Follow the hydrogen 1s orbital in its smooth form, as the projector augmented-wave method stores it. Within 3 bohr of the nucleus, a radius chosen large to make the effect visible, a gentler function replaces the true one. The 2s orbital is treated the same way. From these two pseudo orbitals, build the operator that would project onto their levels if they were orthonormal:

$$\tilde\rho=|\tilde\psi_1\rangle\langle\tilde\psi_1|+|\tilde\psi_2\rangle\langle\tilde\psi_2|$$

A true projector onto these levels would leave pseudo 1s unchanged, however often it acted. In panel (b), $\tilde\rho$ turns and shortens it. How many passes until it is as long as it was at the start?

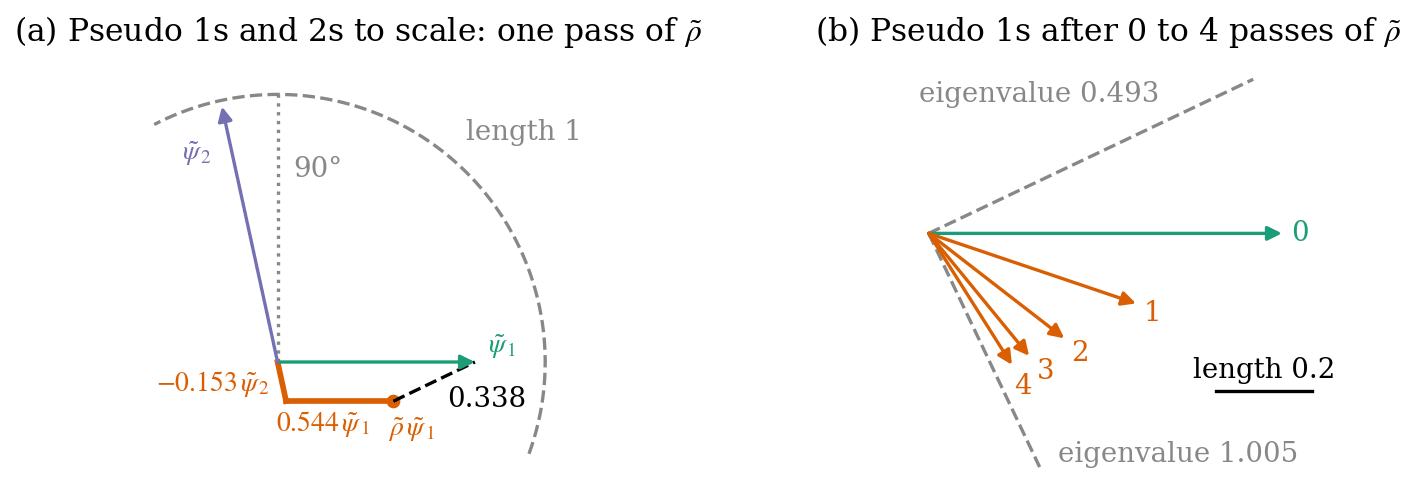

The dashed lines are the perpendicular eigendirections of $\tilde\rho$. Each pass roughly halves the part of the arrow along the upper line, so the tips march almost parallel to that line. Extend their row to the lower line and measure from the origin to the meeting point. This is the part that survives. Arrow 0 is longer than it by a factor of $2.3\pm0.15$.

The surviving part grows by the factor printed at the lower line, 1.005 per pass. Once the other part has died away, the original length returns after

$$n\approx\frac{\ln 2.3}{\ln 1.005}\approx 167$$

passes. Reading the ratio contributes about $\pm13$. The last printed digit of the eigenvalue contributes about $\pm17$, since what matters is its small excess over 1. Together: $n\approx170\pm20$, for these smooth functions and their 0.05 bohr grid.

After that the vector keeps growing without limit. An eigenvalue above 1 means that one normalized mixture of the true 1s and 2s has a smooth counterpart with slightly *more* plain norm than the original, although each pseudo orbital alone has less. The cure is $\tilde\rho S$, where $S$ is the overlap operator under which the pseudo orbitals are orthonormal: it leaves arrow 0 in place at every pass.